PROBLEM

A model silicon quantum dot holds one electron with spin S = 1/2, used as a qubit. Near it sits one pair of nuclei of the same isotope, each with spin 1/2. The nuclei exchange their spins through the flip-flop term (b/2)(I1₊I2₋ + I1₋I2₊), and each couples to the electron through a secular hyperfine term A_j S_z I_jz. All couplings are angular frequencies, that is, energies divided by ħ. Their values are assumed parameters of the model:

b = 6 ms⁻¹, A1 = 100 ms⁻¹, A2 = 64 ms⁻¹.

The pair starts unpolarised: its four product states have equal weight. The electron starts in an equal superposition of S_z = +1/2 and S_z = −1/2. It evolves for a time τ, receives an ideal instantaneous π pulse that swaps the two states, and evolves for τ again. The echo factor L is the electron coherence at time 2τ divided by its initial value, with the fixed phase of the pulse removed.

(a) Derive L(τ).
(b) Find L at τ = 0.1 ms.
(c) Find the lowest value of L, the first τ at which it occurs, and the first full revival.
(d) Find the first τ at which the loss 1 − L reaches 0.01, and compare it with the short-time law.
(e) The difference A1 − A2 is doubled at fixed b. Does the echo dip become deeper?

SOLUTION

(a) The echo factor

Student: Why is there anything to derive? The π pulse reverses the sign of the hyperfine shift, so the second interval should undo the first.

Lecturer: That works for a static shift. Here the pair moves while the shift acts, so we have to follow the pair. Start with its four states. What does the flip-flop term do to ↑↑ and ↓↓?

Student: Nothing. In each product one operator raises a spin and the other lowers one, and two parallel spins cannot satisfy both.

Lecturer: So a parallel pair stays as it is, and its hyperfine shift is static. The electron spends one interval τ in each spin state, whichever branch it started in. Both branches collect the same phase, and the parallel states give L = 1.

Student: The electron's own Zeeman energy is missing from your list. So are the nuclear Zeeman energy and a possible term g I1z I2z between the nuclei.

Lecturer: The electron Zeeman energy cancels by the same count of intervals. The nuclei are the same isotope in the same field, so their Zeeman energy is proportional to I1z + I2z, which is zero for both antiparallel states. The product I1z I2z equals −1/4 for both. In the antiparallel space these terms are constants, and they add the same phase to both branches. In the parallel states they are constants too.

Student: Then two states remain, ↑↓ and ↓↑.

Lecturer: Take them as the basis of a two-level system with Pauli matrices σx, σy, σz, and ↑↓ as the upper state. The flip-flop term connects the two with matrix element b/2, so it is (b/2)σx. The hyperfine operator A1 I1z + A2 I2z has the value (A1 − A2)/2 in ↑↓ and the opposite value in ↓↑. Call this value d:

d = (A1 − A2)/2.

The hyperfine operator is then dσz. Multiply it by S_z = ±1/2, and the pair has one Hamiltonian for each electron state:

H₊ = (bσx + dσz)/2 and H₋ = (bσx − dσz)/2.

Student: So the pair is a spin precessing about one axis for electron up and about another for electron down.

Lecturer: Yes, and at the same angular frequency, w = √(b² + d²). The axes are the unit vectors n₊ = (b, 0, d)/w and n₋ = (b, 0, −d)/w. Since (n·σ)² = 1 for a unit vector n, the exponential series gives

U± = exp(−iH±τ) = c − i s n±·σ, with c = cos(wτ/2) and s = sin(wτ/2).

Student: And the echo?

Lecturer: Follow the two branches for an initial pair state ψ. The branch that starts with the electron up ends with the pair in U₋U₊ψ. The other ends with U₊U₋ψ. The electron coherence is the overlap of these two pair states:

⟨ψ| (U₊U₋)† U₋U₊ |ψ⟩.

Student: If the two evolutions commuted, the overlap would be 1, and my first objection would stand.

Lecturer: Their Hamiltonians do not commute when both b and d are nonzero: [H₊, H₋] = i b d σy. Let us multiply out. We need (n₋·σ)(n₊·σ) = n₋·n₊ + i(n₋ × n₊)·σ. The scalar product is (b² − d²)/w². The cross product has a y component alone, −2bd/w². The sum n₊ + n₋ is (2b/w, 0, 0). Therefore

U₋U₊ = P − iQσx + iRσy,

P = c² − s²(b² − d²)/w²,
Q = 2bcs/w,
R = 2bd s²/w².

Exchanging the order of the factors reverses the cross product and leaves the rest unchanged:

U₊U₋ = P − iQσx − iRσy.

Both products are unitary, so P² + Q² + R² = 1.

Student: Now the overlap operator is (P + iQσx + iRσy)(P − iQσx + iRσy). The terms in PQ cancel, but some others do not.

Lecturer: Write down what is left:

(U₊U₋)†U₋U₊ = P² + Q² − R² + 2iPRσy − 2iQRσz.

Student: That has an imaginary part. In ↑↓ I get 1 − 2R² − 2iQR. A coherence factor of that kind is not the real L you promised.

Lecturer: In ↓↑ you get 1 − 2R² + 2iQR. The two states have equal weight, so the imaginary parts cancel in the average. The σy term has no diagonal elements. The antiparallel average is

L_anti = 1 − 2R² = 1 − 8(b²d²/w⁴) sin⁴(wτ/2).

Student: Then the prefactor is 8.

Lecturer: For a pair known to be antiparallel, yes. Our pair is unpolarised. It is antiparallel with probability 1/2 and parallel with probability 1/2, and the parallel part contributes 1:

L = 1/2 + (1/2)(1 − 2R²) = 1 − R².

Inserting R gives the answer to (a):

L(τ) = 1 − 4(b²d²/w⁴) sin⁴(wτ/2), with d = (A1 − A2)/2 and w² = b² + d².

Student: Let me try to break it. With d = 0 the electron cannot tell the two antiparallel states apart, and L = 1. With b = 0 the shifts are static, and L = 1. Both limits come out.

Lecturer: There is a third check, at short times. For wτ ≪ 1 the sine is wτ/2 to leading order, so R = bdτ²/2 and

1 − L ≈ b²d²τ⁴/4.

The commutator gives the same R. To second order in τ, U₋U₊ − U₊U₋ = τ²[H₊, H₋] = i b d τ² σy, and by our formulas this difference is 2iRσy.

Student: So the fourth power arises because R starts at τ² and the loss is R².

Lecturer: Yes. And τ is one interval. If you prefer the total time t = 2τ, the early loss is (b²d²/4)(t/2)⁴. Inserting t in place of τ would make it too large by a factor 2⁴.

(b) The echo at the given time

Student: Numbers, then. The half-difference of the couplings is

d = (100 ms⁻¹ − 64 ms⁻¹)/2 = 18 ms⁻¹,

and the precession frequency is

w = √[(6 ms⁻¹)² + (18 ms⁻¹)²] = 19.0 ms⁻¹.

For the loss I take the short-time law, because it is easier: b²d²τ⁴/4 = 0.292.

Lecturer: Check its premise first. What is wτ/2?

Student: (19.0 ms⁻¹)(0.1 ms)/2 = 0.949 rad. That is not small compared with 1.

Lecturer: So use the full formula. The prefactor is dimensionless:

4b²d²/w⁴ = 4(6 ms⁻¹)²(18 ms⁻¹)²/(19.0 ms⁻¹)⁴ = 0.360.

Student: With sin⁴(0.949 rad) = 0.436, the loss is 0.157, and

L(0.1 ms) = 0.843.

My shortcut overstated the loss.

Lecturer: It does so at every τ > 0 when b and d are nonzero. The full loss is the short-time loss multiplied by (sin x/x)⁴ with x = wτ/2, and |sin x| < x for x > 0.

Student: And if I knew that the pair was antiparallel, with both orders equally likely?

Lecturer: Then the factor would be L_anti = 1 − 2(1 − L) = 0.686. The average of this number and 1 returns the L that you found.

(c) The dip and the revival

Student: A bath should destroy coherence for good. Yet your formula is periodic in τ.

Lecturer: This bath is one pair with one precession frequency. The loss is largest when sin⁴(wτ/2) = 1, which first happens at wτ = π:

τ_dip = π/w = π/(19.0 ms⁻¹) = 0.166 ms.

The lowest value is

L_min = 1 − 4b²d²/w⁴ = 0.640.

The echo itself appears at the total time 2τ_dip = 0.331 ms.

Student: And the revival comes at wτ = 2π?

Lecturer: Yes, at

τ_rev = 2π/w = 0.331 ms.

There c = −1 and s = 0, so U₊ = U₋ = −1. The pair has completed a full turn about its axis in each interval, whichever state the electron was in. The two branches then leave the pair in the same state, and L = 1.

(d) The first small loss

Student: For a loss of 0.01 I would invert the short-time law: b²d²τ⁴/4 = 0.01 gives

τ₄ = (4 × 0.01)^(1/4)/√(bd) = 0.0430 ms.

Lecturer: Good. Now invert the full formula and see whether you are early or late. Let ε be the required loss. From R² = ε with R > 0 we have

sin²(wτ/2) = √ε w²/(2bd).

The right-hand side must not exceed 1, or the loss is never reached. Here it is 0.167, so a solution exists. The first one is

τ_ε = (2/w) arcsin √[√ε w²/(2bd)] = 0.0443 ms.

Student: So the shortcut is early.

Lecturer: It has to be, because it overstates the loss. At your τ₄ the full formula gives a loss of 0.00894 instead of 0.01. The units work out in both expressions: √(bd) and w are in ms⁻¹, the other factors are dimensionless, and both times are in ms.

(e) Doubling the hyperfine difference

Student: This one is easy. The early loss grows as d². Doubling A1 − A2 doubles d, so the loss is four times as large and the dip is deeper.

Lecturer: Your first statement concerns the coefficient of τ⁴, and there it is right. The dip lies at wτ = π, outside the short-time premise. Its depth is 4b²d²/w⁴, and d also stands in w. Use the identity 4b²d² = (b² + d²)² − (b² − d²)² to write

L_min = [(b² − d²)/(b² + d²)]².

Student: That is zero for d = b, and it goes to 1 when d is much larger than b.

Lecturer: And where do we start?

Student: At d = 18 ms⁻¹ and b = 6 ms⁻¹, so d is already above b. Doubling d moves us further from equality.

Lecturer: The new half-difference is 36 ms⁻¹. The dip depth changes from 0.360 to 0.105, and the lowest echo factor rises from 0.640 to 0.895. So the answer to (e) is no: the dip becomes shallower.

Student: That still sounds wrong. A stronger hyperfine difference distinguishes the nuclear states better. Why should the electron lose less?

Lecturer: Look at the axes n₊ and n₋. For d much larger than b they point nearly along +z and −z. Rotations about two opposite directions commute, and R contains the cross product of the two axes. The flip-flop is then suppressed by the energy difference between ↑↓ and ↓↑, and the shift is nearly static. That is the case in which your first objection of the day holds.

Student: And at d = b the axes are perpendicular.

Lecturer: Their scalar product (b² − d²)/w² vanishes, and the cross product has its largest magnitude, 1. In our model this needs A1 − A2 = 2b = 12 ms⁻¹. The dip then comes at τ = π/(√2 b) = 0.370 ms, and L is zero there.

Student: Zero for the unpolarised pair. But L_anti = 1 − 2R² would be −1.

Lecturer: Yes. With R = 1 the antiparallel states return the electron coherence with its sign reversed, and the parallel states return it unchanged. The two halves cancel in the average.

Doubling A1 − A2 from 36 ms⁻¹ to 72 ms⁻¹ makes the echo dip shallower, while reducing it to 2b = 12 ms⁻¹ takes the dip down to zero. The plot shows L against τ for these three differences, with b = 6 ms⁻¹ held fixed. Every curve returns to 1, and it does so sooner when the difference is larger.

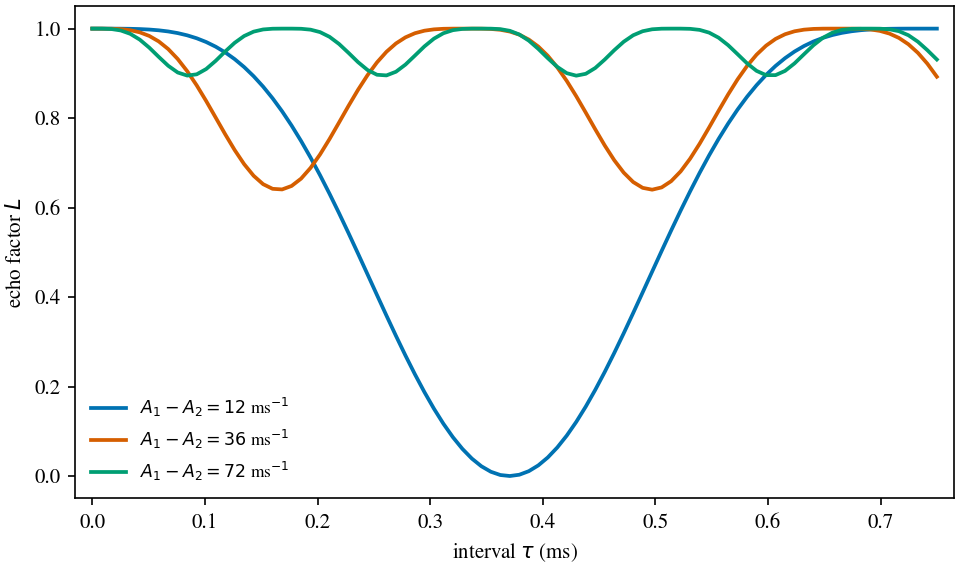

RESULTS

(a) L = 1 − 4(b²d²/w⁴) sin⁴(wτ/2), with early loss b²d²τ⁴/4 for wτ ≪ 1.
(b) L = 0.843 at τ = 0.1 ms.
(c) L_min = 0.640 at τ = 0.166 ms; full revival at τ = 0.331 ms.
(d) τ = 0.0443 ms from the full formula, 0.0430 ms from the short-time law.
(e) No. The lowest echo factor rises to 0.895.

These numbers belong to the model with its assumed couplings.